\section*{Pulse heights of spurious charge born in the gain register}

\textbf{Lecturer.} A gain register has $N$ stages. In each stage every electron independently gains one partner with probability $p$, so the full gain is $G=(1+p)^N$. Clocking also adds one spurious electron per stage with probability $b$, independently of everything else. Convention: an electron born in a stage is first multiplied in the next one. With $m$ stages still ahead, its mean gain is $g=(1+p)^m$, where $m=0,\dots,N-1$. The packet is otherwise empty, and $x$ is the output in electrons. Write $\lambda=\ln(1+p)$. For $p\ll1$, $bN\ll1$, $G\gg1$ and large $x$ the claim is
\begin{equation}
f(x)\simeq\frac{b}{\lambda}\,\frac{e^{-x/G}-e^{-x}}{x}.
\label{eq:result}
\end{equation}

\textbf{Student.} A density of what? It should integrate to one.

\textbf{Lecturer.} It is the expected number of spurious pulses per packet and per unit $x$. Use $(e^{-x/G}-e^{-x})/x=\int_{1/G}^{1}e^{-xt}\,dt$ and integrate over $x$ first:
\begin{equation}
\int_0^\infty f\,dx=\frac{b}{\lambda}\int_{1/G}^{1}\frac{dt}{t}=\frac{b\ln G}{\lambda}=bN .
\label{eq:count}
\end{equation}
That is the expected number of births. The rest of the probability belongs to packets without a pulse.

\subsection*{First derivation: add up the birthplaces}

\textbf{Student.} Then start with one electron. Why should its output be exponential?

\textbf{Lecturer.} Let $\varphi_m(\sigma)=\langle e^{-\sigma n}\rangle$ for the output $n$ of one electron with $m$ stages ahead. The next stage leaves either one electron or two independent ones, so
\begin{equation}
\varphi_{m+1}=(1-p)\varphi_m+p\varphi_m^2,
\qquad
\varphi_{m+1}-\varphi_m=-p\,\varphi_m(1-\varphi_m).
\end{equation}
For $p\ll1$ the difference becomes a derivative. I write its rate as $\lambda$, which equals $p$ to leading order and keeps the mean gain at $g=e^{\lambda m}$:
\begin{equation}
\frac{d\varphi}{dm}=-\lambda\varphi(1-\varphi)
\quad\Rightarrow\quad
\frac{d}{dm}\ln\frac{1-\varphi}{\varphi}=\lambda .
\end{equation}
Since $\varphi_0=e^{-\sigma}$,
\begin{equation}
\varphi=\frac{1}{1+g(e^{\sigma}-1)} .
\label{eq:phi}
\end{equation}
For $g\gg1$ and $\sigma$ of order $1/g$ this becomes $1/(1+g\sigma)$, the Laplace transform of $e^{-x/g}/g$.

\textbf{Student.} And the birthplace is unknown.

\textbf{Lecturer.} So we sum over it. To first order in $b$ there is at most one birth, and each stage contributes with weight $b$:
\begin{equation}
f(x)\simeq b\sum_{m=0}^{N-1}\frac{e^{-x/g_m}}{g_m},\qquad g_m=(1+p)^m .
\end{equation}
Neighbouring gains differ by the factor $1+p$. For $p\ll1$ at fixed $x/G$ the sum becomes an integral, with $dm=dg/(\lambda g)$:
\begin{equation}
f(x)\simeq\frac{b}{\lambda}\int_1^G\frac{e^{-x/g}}{g^2}\,dg
=\frac{b}{\lambda}\left[\frac{e^{-x/g}}{x}\right]_{g=1}^{g=G},
\end{equation}
which is \eqref{eq:result}.

\textbf{Student.} I object. The exponential needed $g\gg1$, yet you integrated from $g=1$.

\textbf{Lecturer.} Then look at the late births separately. Expanding \eqref{eq:phi} in powers of $e^{-\sigma}$ gives the geometric law $g^{-1}(1-1/g)^{n-1}$. Choose a gain $g_1$ with $\sqrt{x}\ll g_1\ll x$ and $g_1\ll G$, which is possible for $1\ll x\ll G^2$. Births with $g<g_1$ contribute, under the geometric law,
\begin{equation}
\frac{b}{\lambda}\int_1^{g_1}\Bigl(1-\frac1g\Bigr)^{n-1}\frac{dg}{g^2}
=\frac{b}{\lambda n}\Bigl(1-\frac1{g_1}\Bigr)^{n}
\le\frac{b}{\lambda n}\,e^{-n/g_1}.
\end{equation}
The exponential law gives no more than the same bound with $n=x$. Relative to $b\,e^{-x/G}/(\lambda x)$ both are at most $e^{-x(1/g_1-1/G)}\ll1$. For $g>g_1$ we have $x/g^2\ll1$, and the geometric law passes into the exponential. The replacement is therefore harmless at large $x$.

\subsection*{Second derivation: balance the packet populations}

\textbf{Student.} Can you get there without a single-electron law and without tracking birthplaces?

\textbf{Lecturer.} Yes. Follow the probability $P_n(t)$ that the packet holds $n$ electrons after $t$ stages. Replace each stage by a unit of time in which every electron doubles at rate $\lambda$ and spurious electrons arrive at rate $b$.

\textbf{Student.} But a real stage allows an electron to double only once.

\textbf{Lecturer.} In unit time the continuous process gives mean $e^\lambda=1+p$ per electron, and more than one extra electron has a probability of order $p^2$. The two rules agree to first order in $p$. To first order in $b$ we set $P_0=1$ in the source and drop arrivals in occupied packets:
\begin{equation}
\frac{dP_n}{dt}=b\,\delta_{n1}+\lambda(n-1)P_{n-1}-\lambda nP_n,
\qquad P_n(0)=0,\quad n\ge1 .
\label{eq:master}
\end{equation}
For $n=1$ the solution is $P_1=(b/\lambda)u$ with $u=1-e^{-\lambda t}$. Now suppose $P_{n-1}=(b/\lambda)u^{n-1}/(n-1)$. With the integrating factor $e^{\lambda nt}$,
\begin{equation}
P_n=b\,e^{-\lambda nt}\int_0^t e^{\lambda ns}\bigl(1-e^{-\lambda s}\bigr)^{n-1}ds .
\end{equation}
The integrand equals $e^{\lambda s}(e^{\lambda s}-1)^{n-1}$, whose integral is $(e^{\lambda t}-1)^n/(\lambda n)$. By induction,
\begin{equation}
P_n(t)=\frac{b}{\lambda}\frac{u^n}{n},
\qquad
P_n(N)=\frac{b}{\lambda n}\Bigl(1-\frac1G\Bigr)^n .
\label{eq:log}
\end{equation}

\textbf{Student.} That is not the formula you promised.

\textbf{Lecturer.} Take $n$ large. Since $n\ln(1-1/G)=-n/G-n/(2G^2)-\dots$, for $n\ll G^2$ the power becomes $e^{-n/G}$. Electron numbers are spaced by one, so the probability at $n=x$ is the density there. The term $-e^{-x}$ in \eqref{eq:result} changes it by the relative amount $e^{-x(1-1/G)}$, which vanishes at large $x$. The two results agree.

\textbf{Student.} I still want to see the stages that double only once.

\textbf{Lecturer.} Start one electron in an endless register and let $U_n$ be the expected number of stage boundaries, the start included, at which $n$ electrons are present:
\begin{equation}
U_n=\delta_{n1}+\sum_{j\le n}\binom{j}{n-j}p^{\,n-j}(1-p)^{2j-n}U_j .
\end{equation}
Equation \eqref{eq:log} predicts $U_n=1/(\lambda n)$ as $G\to\infty$. Take $G=$ 1000 and an assumed 600 stages, hence $p=$ 1.16\%. Solving the linear system at this $p$ gives a ratio $\lambda nU_n$ of 1.0000 at $n=10$.

\subsection*{What each route assumes}

\textbf{Student.} So what has to hold for each?

\textbf{Lecturer.} Both take independent electrons, equal $p$ and $b$ in all stages, $p\ll1$ at fixed $x/G$, and $bN\ll1$. Beyond that:
\begin{itemize}
\item The first route assumes that the output of one electron may be treated as exponential, which requires $G\gg1$ and $1\ll x\ll G^2$. It also replaces the sum over birthplaces by an integral over gain.
\item The second route assumes that a stage may be replaced by continuous doubling and continuous arrival. It keeps electron numbers discrete and needs no large gain to reach \eqref{eq:log}. The conditions $1\ll x\ll G^2$ enter when \eqref{eq:log} is turned into \eqref{eq:result}.
\end{itemize}

\subsection*{The mean and the threshold}

\textbf{Student.} Does the mean output show that the pulses are small?

\textbf{Lecturer.} No, the shape of $f$ shows it. The mean follows from the stages directly, $\mu_k=(1+p)\mu_{k-1}+b$ with $\mu_0=0$:
\begin{equation}
\mu_N=b\sum_{m=0}^{N-1}(1+p)^m=\frac{b(G-1)}{p} .
\end{equation}
The density gives $\int_0^\infty xf\,dx=b(G-1)/\lambda$, the same to leading order in $p$. As for the shape, $\int_{1/G}^{1}e^{-xt}dt$ falls steadily with $x$. For $1\ll x\ll G$ it is close to $1/x$, so equal ratios of amplitude hold equal numbers of pulses.

\textbf{Student.} Then a threshold should help. Put it at $T=$ 250 electrons.

\textbf{Lecturer.} Integrate \eqref{eq:result} above $T$, with $E_1(z)=\int_z^\infty e^{-v}\,dv/v$:
\begin{equation}
n_>=\frac{b}{\lambda}\bigl[E_1(T/G)-E_1(T)\bigr].
\end{equation}
With an assumed $b=$ 10⁻⁵ per stage, the model register produces 0.00600 spurious electrons per packet, of which 9.07 × 10⁻⁴ give a pulse above threshold. That is 15.1\% of them. An electron that enters before the first stage passes with probability $e^{-T/G}$, or 77.9\%.

\textbf{Student.} So the threshold also removes most of the spurious charge?

\textbf{Lecturer.} It removes most of the pulses, but not most of the charge. The share of the mean output carried by pulses above $T$ is
\begin{equation}
\frac{\int_T^\infty xf\,dx}{\int_0^\infty xf\,dx}
=\frac{G\,e^{-T/G}-e^{-T}}{G-1},
\end{equation}
which is 78.0\% here. The mean output is 0.863 electrons per packet, and it is dominated by the minority of pulses that pass. Counting pulses above threshold suppresses register-born events because most of them are born too late to reach it.

Raising the threshold removes pulses well before it removes much charge: the share of pulses is already falling at $T\ll G$, while the share of charge stays high until $T$ becomes comparable with $G$. Both shares are plotted against $T$ for fixed $G=$ 1000 and $N=$ 600, and the vertical line marks the threshold of 250 electrons.

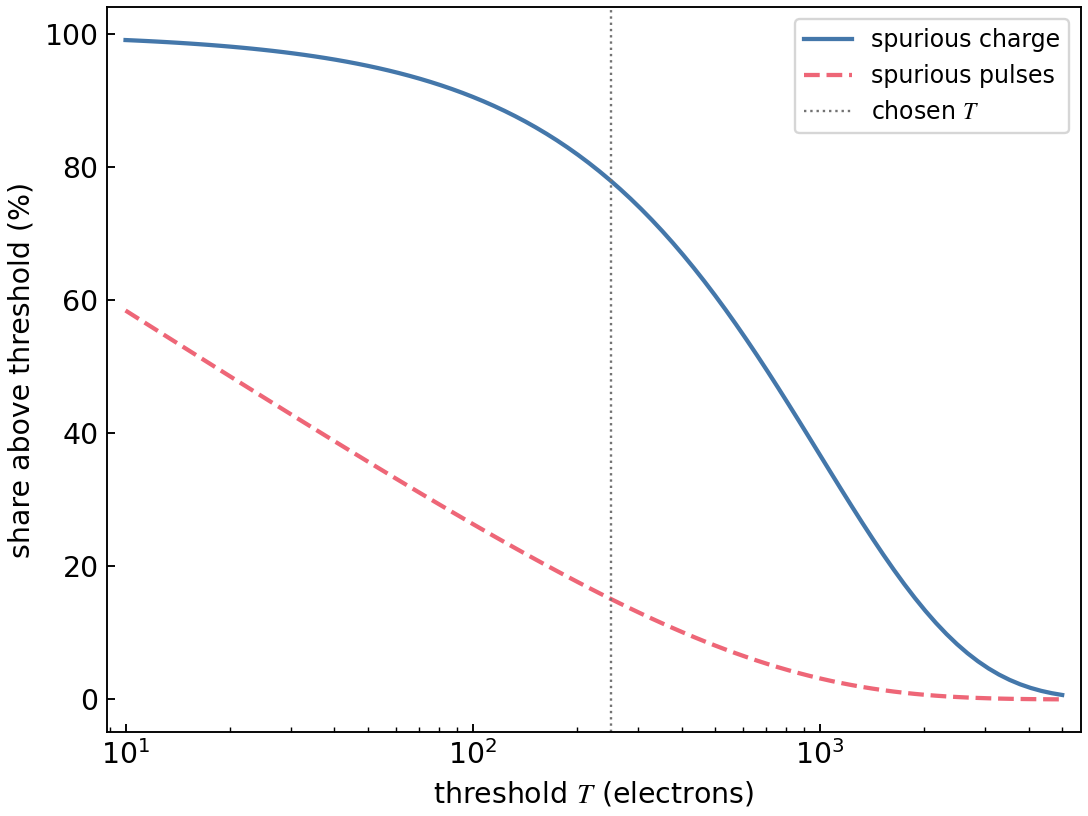

